\section*{Inferring envelope delay from two-tone distortion}

A model LTE polar CMOS transmitter uses envelope elimination and restoration: it multiplies an envelope by a constant-amplitude, phase-modulated carrier. Both paths are taken as distortionless, but the envelope lags by
\begin{equation}
d_k=d_0-ks,
\end{equation}
where $k$ is an integer trim code and $s>0$ the delay step. Two equal tones spaced by $B=20$ MHz are applied. Let $r$ be the amplitude of a third-order product relative to an output tone, and $L=20\log_{10}r$. These rounded readings, made for the exercise, have independent errors of standard deviation $\sigma=0.3$ dB:

\begin{center}
\begin{tabular}{c|ccc}
$k$ & 0 & 8 & 20\\ \hline
$L_k$ (dB) & $-44.4$ & $-66.5$ & $-48.1$
\end{tabular}
\end{center}

Find $d_0$, $s$ and the setting $k_*=d_0/s$ at which the lag vanishes.

\subsection*{From delay to distortion}

For a lag $d$, put $\varphi=\pi B(t-d)$ and $\tau=\pi Bd$. The baseband output is
\begin{equation}
y=|\cos\varphi|\,\operatorname{sgn}\cos(\varphi+\tau).
\end{equation}

\emph{Predict: which power of $\tau$ governs the distortion?}

For $0<\tau<\pi/2$, $y$ equals $\cos\varphi$ except on $\pi/2-\tau<\varphi<\pi/2$ and its repeats every $\pi$, where the sign is reversed. Width and height of the error both scale as $\tau$, so its area scales as $\tau^2$. With $v=\pi/2-\varphi$ the error is $-2\sin v$, and the coefficient of $e^{in\varphi}$ for positive odd $n$ is
\begin{equation}
c_n=\frac{\delta_{n1}}{2}-\frac{2(-i)^n}{\pi}\int_0^\tau \sin v\,e^{inv}\,dv .
\end{equation}
Harmonics $\pm1$ are the tones and $\pm3$ the third-order products; since $y$ is real, $|c_{-n}|=|c_n|$. Integration gives
\begin{equation}
c_1=\frac{\pi-2\tau+\sin2\tau+2i\sin^2\tau}{2\pi},\qquad
c_3=-\frac{i}{\pi}e^{2i\tau}\sin^2\tau .
\label{eq:coeff}
\end{equation}
Time reversal shows that $r$ is even in $d$. To leading order in $|\tau|\ll1$,
\begin{equation}
r=\left|\frac{c_3}{c_1}\right|\simeq\frac{2\tau^2}{\pi}=2\pi(Bd)^2 .
\end{equation}

\subsection*{From readings to parameters}

\emph{Predict: do the two outer readings fix both parameters?}

Each reading yields a magnitude,
\begin{equation}
a_k=|d_k|=\frac{10^{L_k/40}}{B\sqrt{2\pi}},
\label{eq:inverse}
\end{equation}
so $a_0=1.55$ ns and $a_{20}=1.25$ ns. Because $s>0$ and $a_{20}<a_0$, $d_0$ is positive, but $d_{20}=\pm a_{20}$ leaves two solutions. The plus sign predicts $L_8=-45.8$ dB, the minus sign $-66.7$ dB. The middle reading selects the minus sign, and the outer readings then give
\begin{equation}
d_0=a_0,\qquad s=\frac{a_0+a_{20}}{20},\qquad k_*=\frac{20a_0}{a_0+a_{20}} .
\end{equation}

The trim code $k$ is varied continuously in the plot, which compares $|d_k|=|d_0-ks|$ for both signs of $d_{20}$ with the magnitudes $a_k$ inferred from the three readings at $B=20$ MHz. Both solutions pass through the outer points by construction. Only the minus sign, for which the lag passes through zero at $k_*=11.06$, also matches the middle point.

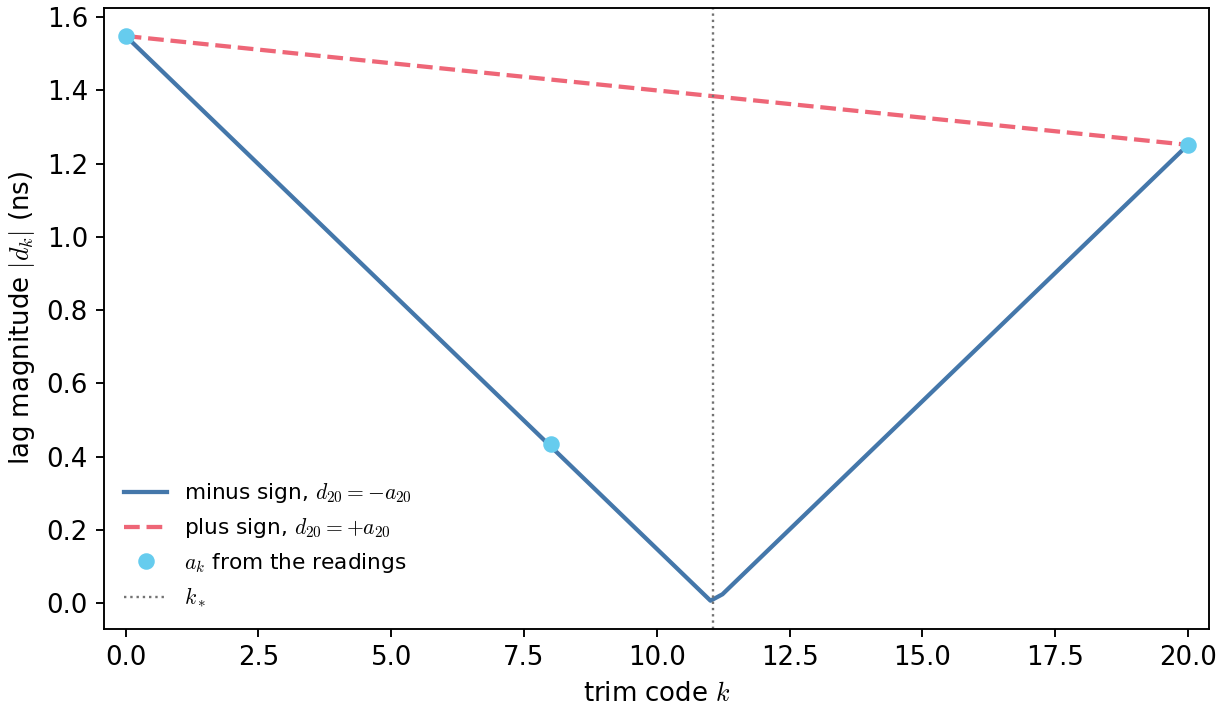

\subsection*{How the errors carry through}

\emph{Predict: which result survives a common decibel offset in the readings?}

Differentiating Eq.~\eqref{eq:inverse} gives $\delta a_k/a_k=(\ln10/40)\,\delta L_k$, a relative standard deviation $\epsilon=\sigma\ln10/40=1.7\,\%$. To first order,
\begin{equation}
\delta k_*=k_*\left(1-\frac{k_*}{20}\right)\left(\frac{\delta a_0}{a_0}-\frac{\delta a_{20}}{a_{20}}\right).
\end{equation}
A common offset therefore rescales $d_0$ and $s$ but cancels in $k_*$. Independent errors add in quadrature:
\begin{equation}
\sigma_{d_0}=\epsilon a_0,\qquad
\sigma_s=\frac{\epsilon}{20}\sqrt{a_0^2+a_{20}^2},\qquad
\sigma_{k_*}=\sqrt2\,\epsilon k_*\left(1-\frac{k_*}{20}\right).
\end{equation}
The model's parameters are
\begin{equation}
\begin{aligned}
d_0&=(1.548\pm0.027)\ \text{ns},\\
s&=(140.0\pm1.7)\ \text{ps},\\
k_*&=11.06\pm0.12.
\end{aligned}
\end{equation}
Inverting the unexpanded coefficients of Eq.~\eqref{eq:coeff} instead raises $d_0$ by 2.2 ps, less than a tenth of its standard deviation. The code that minimizes the third-order products is the integer nearest $k_*$, namely 11, and it stays so when $k_*$ moves by three standard deviations either way.